# Diffusive relaxation of phase ripples in a pumped polariton condensate

## Two scaling laws for the same ripple

We compared how a weak, standing phase ripple evolves in two uniform polariton condensates of equal density, using linearized mean-field equations. One condensate is closed. The other loses polaritons and is refilled from a pumped reservoir. In the closed case the ripple swings through zero and returns at full height (Fig. 1a); in the pumped case its slowest mode decays without changing sign (Fig. 1b).

The wavelength dependence separates the two behaviours further. From 100 to 200 µm, the vertical step between the circles in Fig. 1c corresponds to a factor of two in time, and the step between the squares to a factor of four. The first is the signature of sound: the first zero comes after a quarter period, so a circle at wavelength $L$ and time $t$ gives the sound speed $L/(4t)\approx1.3$ µm/ps. The second is the signature of diffusion, with decay rate $Dk^2$ and $k=2\pi/L$. Taking $t$ from the right-hand square in Fig. 1b, $L^2/(4\pi^2t)$ gives $D\approx3.2$ µm²/ps.

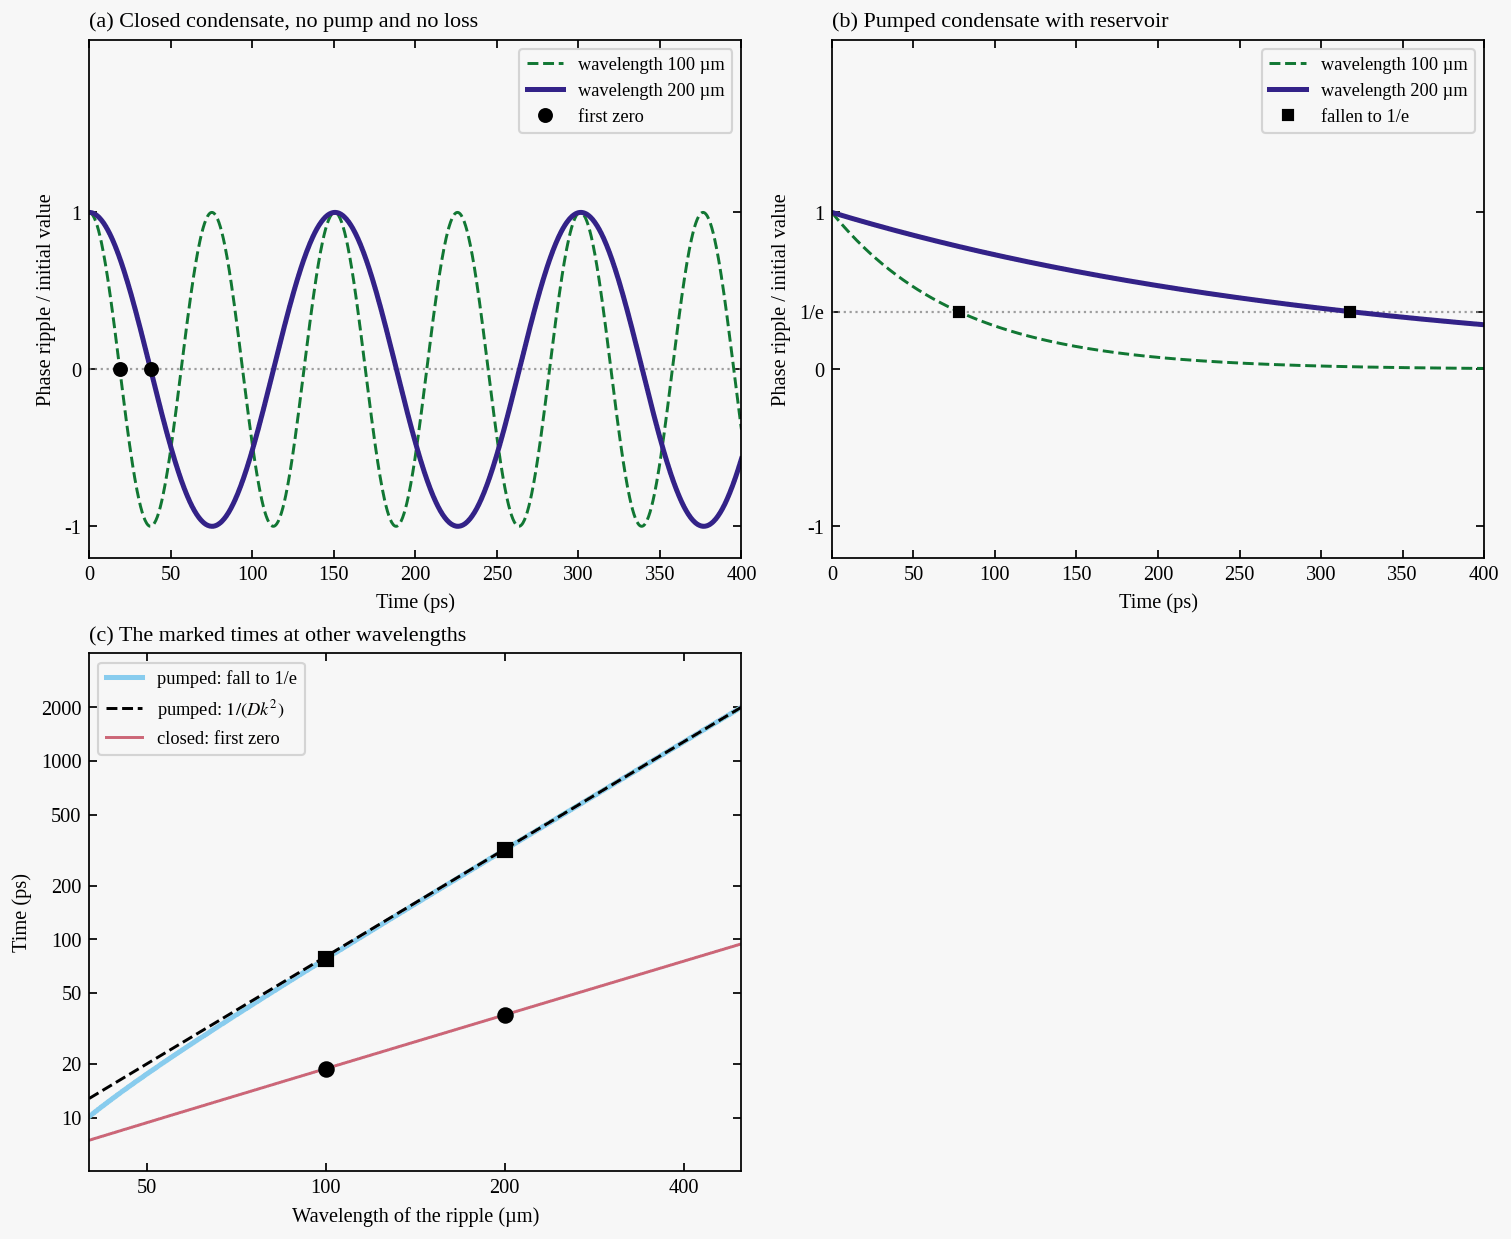

**Figure 1. Relaxation of a phase ripple with and without pumping.** (a) Closed condensate; circles mark the first zero. (b) Slowest mode of the pumped condensate; squares mark the fall to $1/e$. (c) Both times against wavelength, on logarithmic axes, with the long-wavelength law $1/(Dk^2)$ (dashed). Model parameters: polariton mass $5\times10^{-5}$ electron masses, density 100 µm⁻², polariton–polariton interaction 5 µeV µm²; in the pumped case also polariton–reservoir interaction 10 µeV µm², stimulated-scattering coefficient 0.1 µm²/ps, polariton and reservoir loss rates 1 and 10 ps⁻¹, and pumping at twice threshold. The pump is uniform, the reservoir immobile, and noise is omitted.

Diffusion arises because gain and loss can remove a density change on the spot. Density then no longer acts as an independent partner that exchanges energy with the phase; at long wavelengths it follows the local curvature of the phase. The resulting interaction energy flattens the ripple at a rate proportional to that curvature, hence to $k^2$.

The law has a short-wavelength limit. At the left edge of Fig. 1c the light-blue curve runs below the dashed line: the ripple decays about a fifth sooner than diffusion predicts. Below 32 µm, outside the plotted range, the mode begins to oscillate as it decays.

## Extrapolation to a larger ring and a stronger pump

Consider a narrow, uniform ring with a circumference of 1 mm. Its longest ripple has $L=1$ mm, twice the wavelength at the right edge of Fig. 1c. The time read there from the light-blue curve must be multiplied by four, and that from the salmon curve by two. The pumped ring therefore needs about 8 ns to reduce the ripple to $1/e$, whereas its closed counterpart reaches the first zero in about 0.19 ns.

The pump dependence follows from

$$D=\frac{g\Gamma-g_R\gamma}{m\gamma R},\qquad \Gamma=\gamma_R\frac{P}{P_{\mathrm{th}}},$$

where $m$ is the polariton mass, $g$ and $g_R$ are the polariton–polariton and polariton–reservoir interactions, $\gamma$ and $\gamma_R$ the polariton and reservoir loss rates, $R$ the stimulated-scattering coefficient, and $P/P_{\mathrm{th}}$ the pump relative to threshold. Raising the pump from two to four times threshold changes the numerator from $0.100-0.010$ to $0.200-0.010$ meV µm²/ps. $D$ grows by a factor of 2.1, and the 8 ns shorten to about 3.8 ns: stronger pumping smooths the phase faster.

The sign of $D$ must be checked before the law is transferred to another sample. The reservoir used here is unusually fast; in real microcavities it usually outlives the polaritons. A small $\gamma_R$ can make $D$ negative, and long ripples then grow instead of decaying.